\section*{Isokinetic relation and the temperature dependence of selectivity}

\subsection*{Conventions and premises}

A reaction series is a set of reactions $j=0,1,2,\dots$ that share one elementary step and differ in one component, such as a substituent, a solvent or the metal on which the step takes place. Each member has a first-order rate constant $k_j(T)$, written in the Eyring form
\begin{equation}
k_j=\frac{k_BT}{h}\exp\left(\frac{\Delta S_j^\ddagger}{R}-\frac{\Delta H_j^\ddagger}{RT}\right).
\label{eq:eyring}
\end{equation}
Here $k_B$ is the Boltzmann constant, $h$ the Planck constant and $R=N_Ak_B$ the gas constant. The molar activation parameters are defined, at fixed pressure, by
\begin{equation}
\Delta G_j^\ddagger=-RT\ln\frac{hk_j}{k_BT},\qquad
\Delta S_j^\ddagger=-\frac{d\Delta G_j^\ddagger}{dT},\qquad
\Delta H_j^\ddagger=\Delta G_j^\ddagger+T\Delta S_j^\ddagger ,
\label{eq:def}
\end{equation}
so that any transmission coefficient is included in them. The symbol $\delta$ denotes the difference from member $0$ at the same temperature, $\delta X_j=X_j-X_0$. The activation enthalpies are taken to be not all equal. Two premises are used.

\textbf{(P1)} In a temperature interval $I$, the differences $\delta\Delta H_j^\ddagger$ and $\delta\Delta S_j^\ddagger$ do not depend on $T$. Equivalently, all members have the same heat capacity of activation $\Delta C_p^\ddagger=d\Delta H^\ddagger/dT=T\,d\Delta S^\ddagger/dT$.

\textbf{(P2)} One positive constant $\beta$, the isokinetic temperature, connects the two differences throughout the series:
\begin{equation}
\delta\Delta H_j^\ddagger=\beta\,\delta\Delta S_j^\ddagger .
\label{eq:comp}
\end{equation}

\subsection*{Statement}

Under (P1) and (P2), results 1 to 5 hold for $T$ in $I$. Result 6 gives a model that satisfies both premises.

\textbf{1. Isokinetic relation.} The relative rate constants are
\begin{equation}
\delta\ln k_j=-\frac{\delta\Delta H_j^\ddagger}{R}\left(\frac1T-\frac1\beta\right).
\label{eq:iso}
\end{equation}

\textbf{2. Common crossing and inversion.} If $\beta$ lies in $I$, the Eyring plots of all members, $\ln(k_j/T)$ against $1/T$, pass through one point at $T=\beta$. Of two members with different activation enthalpies, the one with the smaller enthalpy is the faster below $\beta$ and the slower above $\beta$. Conversely, if (P1) holds and all members have the same rate constant at one temperature in $I$, then (P2) holds with $\beta$ equal to that temperature.

\textbf{3. Selectivity.} The selectivity $s_{ji}=k_j/k_i$ between two members obeys
\begin{equation}
\ln s_{ji}=\frac{\Delta S_j^\ddagger-\Delta S_i^\ddagger}{R}\left(1-\frac\beta T\right).
\label{eq:sel}
\end{equation}
For $\Delta H_j^\ddagger>\Delta H_i^\ddagger$ it rises with temperature and stays below $\exp[(\Delta S_j^\ddagger-\Delta S_i^\ddagger)/R]$.

\textbf{4. Hammett slope.} Let $\sigma_j$ be a temperature-independent descriptor with $\delta\Delta H_j^\ddagger=\eta\sigma_j$, where $\eta$ is a constant. Then $\log_{10}(k_j/k_0)=\rho(T)\,\sigma_j$, with
\begin{equation}
\rho(T)=\rho_\infty\left(1-\frac\beta T\right),\qquad
\rho_\infty=\frac{\eta}{R\beta\ln 10}.
\label{eq:rho}
\end{equation}

\textbf{5. Br{\o}nsted slope.} Let $K_j$ be the equilibrium constant of the step, with standard enthalpy $\Delta H_j^\circ$ and entropy $\Delta S_j^\circ$. Let their differences be independent of $T$ and satisfy $\delta\Delta H_j^\ddagger=\gamma\,\delta\Delta H_j^\circ$ and $\delta\Delta H_j^\circ=\beta_{\rm eq}\,\delta\Delta S_j^\circ$, with constants $\gamma$ and $\beta_{\rm eq}$. The slope of $\ln k_j(T)$ against $\ln K_j(T_r)$, taken at a fixed reference temperature $T_r\ne\beta_{\rm eq}$, has the form of Eq.~\eqref{eq:rho}. The slope against $\ln K_j(T)$, taken at the temperature of the reaction, is
\begin{equation}
\alpha(T)=\gamma\,\frac{1-T/\beta}{1-T/\beta_{\rm eq}},\qquad T\ne\beta_{\rm eq}.
\label{eq:alpha}
\end{equation}

\textbf{6. One-mode model.} Let member $j$ be one classical harmonic mode of frequency $\nu_j$ that escapes over a barrier of molar height $E_j$. In harmonic transition-state theory this series satisfies (P1) at all temperatures. It satisfies (P2) if and only if
\begin{equation}
\nu_j=\nu_0\exp\left(\frac{\delta E_j}{R\beta}\right).
\label{eq:cond}
\end{equation}
For barriers in arithmetic and frequencies in geometric progression, with $\varepsilon>0$ and $r>1$,
\begin{equation}
E_j=E_0+j\varepsilon,\qquad \nu_j=\nu_0r^{\,j},\qquad
\beta=\frac{\varepsilon}{R\ln r}.
\label{eq:ladder}
\end{equation}

\subsection*{Proof of the general results}

The factor $k_BT/h$ in Eq.~\eqref{eq:eyring} is common to all members, so
\begin{equation}
\delta\ln k_j=\frac{\delta\Delta S_j^\ddagger}{R}-\frac{\delta\Delta H_j^\ddagger}{RT}.
\label{eq:diff}
\end{equation}
By (P1) the right side is a linear function of $1/T$. Substituting $\delta\Delta S_j^\ddagger=\delta\Delta H_j^\ddagger/\beta$ gives Eq.~\eqref{eq:iso}.

Subtracting Eq.~\eqref{eq:iso} for member $i$ from that for member $j$ gives
\begin{equation}
\ln s_{ji}=-\frac{\Delta H_j^\ddagger-\Delta H_i^\ddagger}{R}\left(\frac1T-\frac1\beta\right).
\label{eq:pair}
\end{equation}
This vanishes at $T=\beta$ for every pair, which is the common crossing. For $\Delta H_j^\ddagger>\Delta H_i^\ddagger$ it is negative below $\beta$ and positive above, so the whole order of reactivity is reversed at $\beta$. For the converse, set the left side of Eq.~\eqref{eq:diff} to zero at a temperature $T_c$ for all $j$. Then $\delta\Delta H_j^\ddagger=T_c\,\delta\Delta S_j^\ddagger$, and by (P1) this equality holds throughout $I$.

Equation~\eqref{eq:sel} is Eq.~\eqref{eq:pair} with the enthalpy difference replaced by $\beta$ times the entropy difference. The factor $1-\beta/T$ increases with $T$ and is smaller than $1$, which gives the rise and the bound of result 3.

Putting $\delta\Delta H_j^\ddagger=\eta\sigma_j$ into Eq.~\eqref{eq:iso} and dividing by $\ln10$ gives Eq.~\eqref{eq:rho}. The constant $\rho_\infty$ is the intercept of $\rho$ against $1/T$ at $1/T=0$. Since $T\rho=\rho_\infty(T-\beta)$, the slopes $\rho_1$ and $\rho_2$ at two temperatures $T_1$ and $T_2$ in $I$ determine the isokinetic temperature:
\begin{equation}
\beta=\frac{T_1T_2\,(\rho_2-\rho_1)}{\rho_2T_2-\rho_1T_1}.
\label{eq:two}
\end{equation}

For result 5, the relation $\ln K=\Delta S^\circ/R-\Delta H^\circ/RT$ leads by the same steps to
\begin{equation}
\delta\ln K_j=-\frac{\delta\Delta H_j^\circ}{R}\left(\frac1T-\frac1{\beta_{\rm eq}}\right).
\label{eq:K}
\end{equation}
At a fixed $T_r$, the quantity $\sigma_j=\delta\log_{10}K_j(T_r)$ does not depend on $T$ and is proportional to $\delta\Delta H_j^\ddagger$, so result 4 applies to it. At the temperature of the reaction, division of Eq.~\eqref{eq:iso} by Eq.~\eqref{eq:K} gives Eq.~\eqref{eq:alpha}.

\subsection*{The one-mode model and its solution}

Three model wiring metals, $j=0,1,2$, lie side by side on a wafer and are exposed to formic acid as a process gas. The adsorbed molecule is assumed to decompose in one step,
\begin{equation}
\mathrm{HCOOH(ad)}\longrightarrow\mathrm{H_2(g)}+\mathrm{CO_2(g)},
\end{equation}
along a single coordinate $x$ with mass $m$ and momentum $p$. On metal $j$ the potential energy of one molecule is
\begin{equation}
V_j(x)=\tfrac12m(2\pi\nu_j)^2x^2\quad\text{for }x\le x_j^\ddagger,\qquad
E_j=N_AV_j(x_j^\ddagger).
\label{eq:V}
\end{equation}
Beyond $x_j^\ddagger$ the potential falls monotonically towards the products. The frequency $\nu_j$ and the barrier $E_j$ are independent parameters, and together they fix $x_j^\ddagger$. All other coordinates are taken to be separable from $x$ and to be the same in the well, at the barrier and on all three metals, so that their partition functions cancel.

The motion is classical, the well is kept in thermal equilibrium, and the barrier is crossed without friction. A molecule that passes $x_j^\ddagger$ with $p>0$ is then driven on towards the products and does not return. As the premise of harmonic transition-state theory, the reactant partition function is that of the complete parabola:
\begin{equation}
q_j=\frac1h\int_{-\infty}^{\infty}e^{-p^2/2mk_BT}\,dp\int_{-\infty}^{\infty}e^{-m(2\pi\nu_jx)^2/2k_BT}\,dx=\frac{k_BT}{h\nu_j}.
\label{eq:q}
\end{equation}
The rate constant is the forward flux through $x_j^\ddagger$ divided by the population of the well,
\begin{equation}
k_j=\frac{e^{-E_j/RT}}{hq_j}\int_0^\infty\frac pm\,e^{-p^2/2mk_BT}\,dp
=\frac{k_BT}{hq_j}\,e^{-E_j/RT}=\nu_j\,e^{-E_j/RT}.
\label{eq:k}
\end{equation}
The mass has cancelled. The definitions \eqref{eq:def} give $\Delta G_j^\ddagger=E_j+RT\ln(k_BT/h\nu_j)$, and from it
\begin{equation}
\Delta H_j^\ddagger=E_j-RT,\qquad
\Delta S_j^\ddagger=R\left(\ln\frac{h\nu_j}{k_BT}-1\right),\qquad
\Delta C_p^\ddagger=-R .
\label{eq:HS}
\end{equation}
The heat capacity of activation is the same on every metal, so (P1) holds. The differences are
\begin{equation}
\delta\Delta H_j^\ddagger=\delta E_j,\qquad
\delta\Delta S_j^\ddagger=R\ln\frac{\nu_j}{\nu_0}.
\label{eq:dHS}
\end{equation}
A stiffer well has a smaller partition function and less entropy to lose on the way to the barrier, and so it has the larger activation entropy. Inserting Eq.~\eqref{eq:dHS} into Eq.~\eqref{eq:comp} gives $\delta E_j=R\beta\ln(\nu_j/\nu_0)$, which is equivalent to Eq.~\eqref{eq:cond}. For the progressions of Eq.~\eqref{eq:ladder} this reads $j\varepsilon=R\beta\,j\ln r$, and $j$ cancels. This proves result 6.

With these progressions the rate constants take the closed form
\begin{equation}
k_j=k_{\rm iso}\exp\left[-\frac{E_j}{R}\left(\frac1T-\frac1\beta\right)\right],\qquad
k_{\rm iso}=\nu_0\,r^{-E_0/\varepsilon},
\label{eq:closed}
\end{equation}
where $k_{\rm iso}$ is their common value at $T=\beta$. With the descriptor $\sigma_j=j$, for which $\eta=\varepsilon$,
\begin{equation}
\frac{k_j}{k_0}=r^{\,j(1-\beta/T)},\qquad
\rho(T)=\left(1-\frac\beta T\right)\log_{10}r .
\label{eq:modelrho}
\end{equation}

Neither the mode nor the third metal can be dropped. If the mode is replaced by a single nondegenerate level, then $q_j=1$ and $\delta\Delta S_j^\ddagger=0$, and no finite $\beta$ satisfies Eq.~\eqref{eq:comp}. With two metals, any enthalpy and entropy differences of equal sign define a $\beta$. Three members are thus the fewest for which the proportionality in (P2) is a constraint.

To obtain equilibrium constants, let the products, which are the same for all metals, lie at a molar energy $D_j=D_0+jd$ above the bottom of well $j$. Then $K_j$ is proportional to $q_j^{-1}e^{-D_j/RT}$, with a factor that does not depend on $j$. Hence $\delta\Delta H_j^\circ=jd$ and $\delta\Delta S_j^\circ=jR\ln r$, and the premises of result 5 are met with
\begin{equation}
\gamma=\frac\varepsilon d,\qquad
\beta_{\rm eq}=\frac{d}{R\ln r},\qquad
\alpha(T)=\frac{T-\beta}{T-\beta_{\rm eq}}.
\label{eq:modelalpha}
\end{equation}
Against equilibrium constants at the fixed temperature $T_r$ the slope is instead
\begin{equation}
\alpha_r(T)=\frac{1-\beta/T}{1-\beta_{\rm eq}/T_r}.
\label{eq:alphar}
\end{equation}

\subsection*{Numerical example}

The assumed parameters are a frequency $\nu_0$ of 1 THz, a frequency ratio $r$ of 2, a barrier $E_0$ of 120 kJ/mol, a barrier step $\varepsilon$ of 3 kJ/mol and a well-depth step $d$ of 6 kJ/mol. All results below belong to this model and to no particular metal.

Equation~\eqref{eq:ladder} gives an isokinetic temperature of 520.5 K, and Eq.~\eqref{eq:closed} gives a common rate constant of 0.909 s$^{-1}$. The intercept $\rho_\infty$ is 0.301, the coefficient $\gamma$ is 0.50, and $\beta_{\rm eq}$ is 1041 K. The activation parameters from Eq.~\eqref{eq:HS} at $T=\beta$ are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $\nu_j$ (THz) & $E_j$ (kJ/mol) & $\Delta H_j^\ddagger$ (kJ/mol) & $\Delta S_j^\ddagger$ (J/(mol K))\\
\hline
0 & 1.0 & 120.0 & 115.7 & -28.13\\
1 & 2.0 & 123.0 & 118.7 & -22.37\\
2 & 4.0 & 126.0 & 121.7 & -16.61\\
\hline
\end{tabular}
\end{center}

Each step along the series adds 3 kJ/mol to the activation enthalpy and 5.76 J/(mol K) to the activation entropy, and the ratio of these two increments is $\beta$. The next table gives the rate constants from Eq.~\eqref{eq:k}, the selectivity $s_{20}=k_2/k_0$, and the slopes from Eqs.~\eqref{eq:modelrho} and \eqref{eq:modelalpha}. At equal coverage, $s_{20}$ is also the ratio of the decomposition rates per site on metals 2 and 0.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$T$ (K) & $k_0$ (s$^{-1}$) & $k_1$ (s$^{-1}$) & $k_2$ (s$^{-1}$) & $s_{20}$ & $\rho$ & $\alpha$\\
\hline
400 & 2.14 × 10⁻⁴ & 1.73 × 10⁻⁴ & 1.41 × 10⁻⁴ & 0.658 & -0.0907 & 0.188\\
450 & 0.0118 & 0.0106 & 0.00948 & 0.805 & -0.0472 & 0.119\\
520.5 & 0.909 & 0.909 & 0.909 & 1 & 0 & 0\\
600 & 35.7 & 39.2 & 43.0 & 1.20 & 0.0399 & -0.180\\
700 & 1110 & 1330 & 1580 & 1.43 & 0.0772 & -0.526\\
\hline
\end{tabular}
\end{center}

\subsection*{Comparison with the general statement}

\textbf{Crossing.} The order is $k_0>k_1>k_2$ in the two rows below $\beta$ and $k_0<k_1<k_2$ in the two rows above, as result 2 requires. By Eq.~\eqref{eq:k} the Arrhenius plots, $\ln k_j$ against $1/T$, are straight lines. The Eyring plots carry the additional term $-\ln T$ and are curved. This term is common to the three metals, so the Eyring plots still meet at $T=\beta$. Premise (P1) asks that the heat capacities of activation be equal; they need not be zero.

\textbf{Slopes.} The Hammett slope changes sign at $\beta$. The two slopes at 400 K and 450 K, both below the crossing, return 520.5 K when inserted in Eq.~\eqref{eq:two}. With $T_r$ set to 400 K, the Br{\o}nsted slope of Eq.~\eqref{eq:alphar} has the form of Eq.~\eqref{eq:rho}, with an intercept of −0.624. It equals $\alpha$ at $T_r$, and both slopes vanish at $\beta$. At 700 K, however, $\alpha_r$ is -0.160 while $\alpha$ is -0.526, so a Br{\o}nsted slope has to be quoted with the temperature of its equilibrium constants.

\textbf{Selectivity.} Above $\beta$ the decomposition favours metal 2, which has the highest barrier, and result 3 bounds this preference by $r^2$, here 4.0. Below $\beta$ it favours metal 0. By Eq.~\eqref{eq:closed}, a prescribed ratio $k_0/k_2=s_*>1$ is reached at the temperature $T_*$ given by
\begin{equation}
\frac1{T_*}=\frac1\beta+\frac{R\ln s_*}{2\varepsilon},\qquad
\frac{k_0(T_*)}{k_{\rm iso}}=s_*^{-E_0/2\varepsilon}.
\label{eq:trade}
\end{equation}
The second relation follows on inserting the first into Eq.~\eqref{eq:closed}, and it shows that selectivity gained by cooling costs rate according to a power law. A ratio $s_*$ of 2 requires 347 K, where $k_0$ has fallen to 9.54 × 10⁻⁷ of its value at the isokinetic point.

The plot below shows the ratios $k_j/k_0$ of Eq.~\eqref{eq:modelrho} against temperature, for a frequency ratio $r$ of 2 and a barrier step $\varepsilon$ of 3 kJ/mol. All three curves pass through one point at the isokinetic temperature of 520.5 K, where the selectivity is lost and the order of reactivity reverses. On cooling from there the curves spread apart in favour of metal 0, and $k_2/k_0$ has fallen to 0.50 at $T_*$.

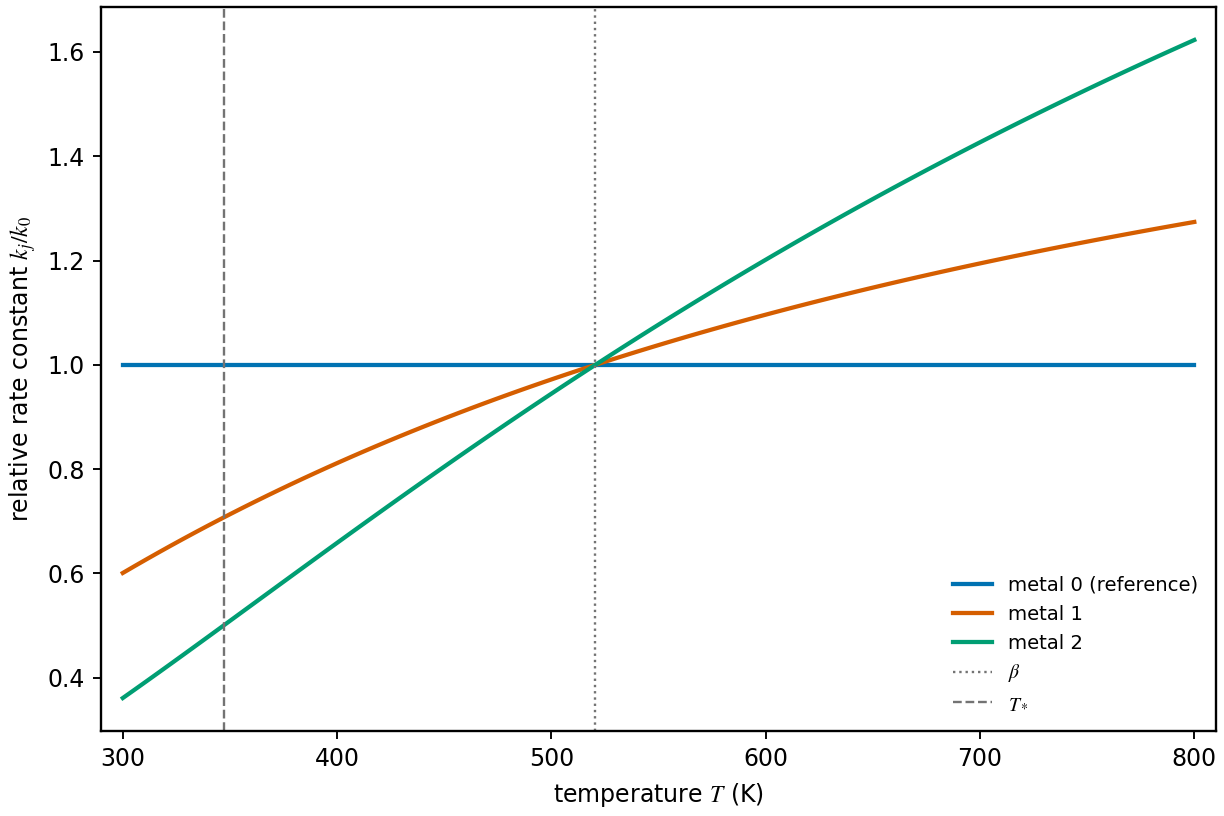

\subsection*{The role of the premises}

\textbf{Complete parabola.} If the integral over $x$ in Eq.~\eqref{eq:q} is stopped at $x_j^\ddagger$, the partition function is multiplied, and the rate constant divided, by
\begin{equation}
1-\tfrac12\,\mathrm{erfc}\sqrt{E_j/RT}.
\end{equation}
The subtracted term grows with $T$ and falls with $E_j$. Within the table of rate constants it is therefore largest for metal 0 at 700 K, where it is 6.7 × 10⁻¹¹.

\textbf{Compensation without (P2).} Keep the three barriers, but let the barrier position $x_j^\ddagger$ be the same on all metals. Equation~\eqref{eq:V} then gives $\nu_j=\nu_0\sqrt{E_j/E_0}$, so that $\delta\Delta S_j^\ddagger=\tfrac12R\ln(E_j/E_0)$. Enthalpy and entropy still rise together and (P1) still holds, but the two are no longer proportional. The Arrhenius lines of members $i$ and $j$ from Eq.~\eqref{eq:k} intersect at
\begin{equation}
T_{ij}=\frac{2\,(E_j-E_i)}{R\ln(E_j/E_i)}.
\end{equation}
By the mean value theorem for the logarithm, $RT_{ij}/2$ lies strictly between $E_i$ and $E_j$. Hence $T_{01}<2E_1/R<T_{12}$, and there is no common point. The two intersections are at 2.92 × 10⁴ K and 2.99 × 10⁴ K, and the order of reactivity is unchanged at all temperatures below $2E_0/R$.

\textbf{A quantised mode and (P1).} Return to the progressions of Eq.~\eqref{eq:ladder} and give the well the levels $(n+\tfrac12)h\nu_j$, $n=0,1,2,\dots$, while the passage over the barrier remains classical. With $u_j=h\nu_j/k_BT$, the geometric sum over levels is $q_j=1/[2\sinh(u_j/2)]$. The form $k_j=(k_BT/hq_j)\,e^{-E_j/RT}$ and the definitions \eqref{eq:def} give
\begin{equation}
k_j=\frac{2k_BT}{h}\sinh\frac{u_j}{2}\;e^{-E_j/RT},\qquad
\Delta H_j^\ddagger=E_j-N_Ah\nu_j\left(\frac12+\frac1{e^{u_j}-1}\right).
\end{equation}
The differences $\delta\Delta H_j^\ddagger$ now depend on temperature, so (P1) is not met. Neighbouring members have equal rate constants where
\begin{equation}
\ln\frac{\sinh(u_{j+1}/2)}{\sinh(u_j/2)}=\frac{\varepsilon}{RT}.
\label{eq:quantum}
\end{equation}
The thermal energy $h\nu_j/(e^{u_j}-1)$ decreases with $\nu_j$ at fixed $T$. The enthalpy step $\Delta H_{j+1}^\ddagger-\Delta H_j^\ddagger$ therefore exceeds $\varepsilon-N_Ah(\nu_{j+1}-\nu_j)/2$, which is at least 2.60 kJ/mol for the two pairs and so is positive. By Eq.~\eqref{eq:def}, $d\ln(k_{j+1}/k_j)/dT$ equals this step divided by $RT^2$, so each pair crosses at most once. Numerical solution of Eq.~\eqref{eq:quantum} gives 519.8 K for metals 0 and 1 and 517.3 K for metals 1 and 2. Since $\ln(k_2/k_0)$ is the sum of the increasing functions $\ln(k_1/k_0)$ and $\ln(k_2/k_1)$, metals 0 and 2 cross between these two temperatures. The single isokinetic point of the classical mode at 520.5 K is thus replaced by three separate crossings, all at lower temperature, and the order of reactivity reverses pair by pair over an interval of 2.4 K.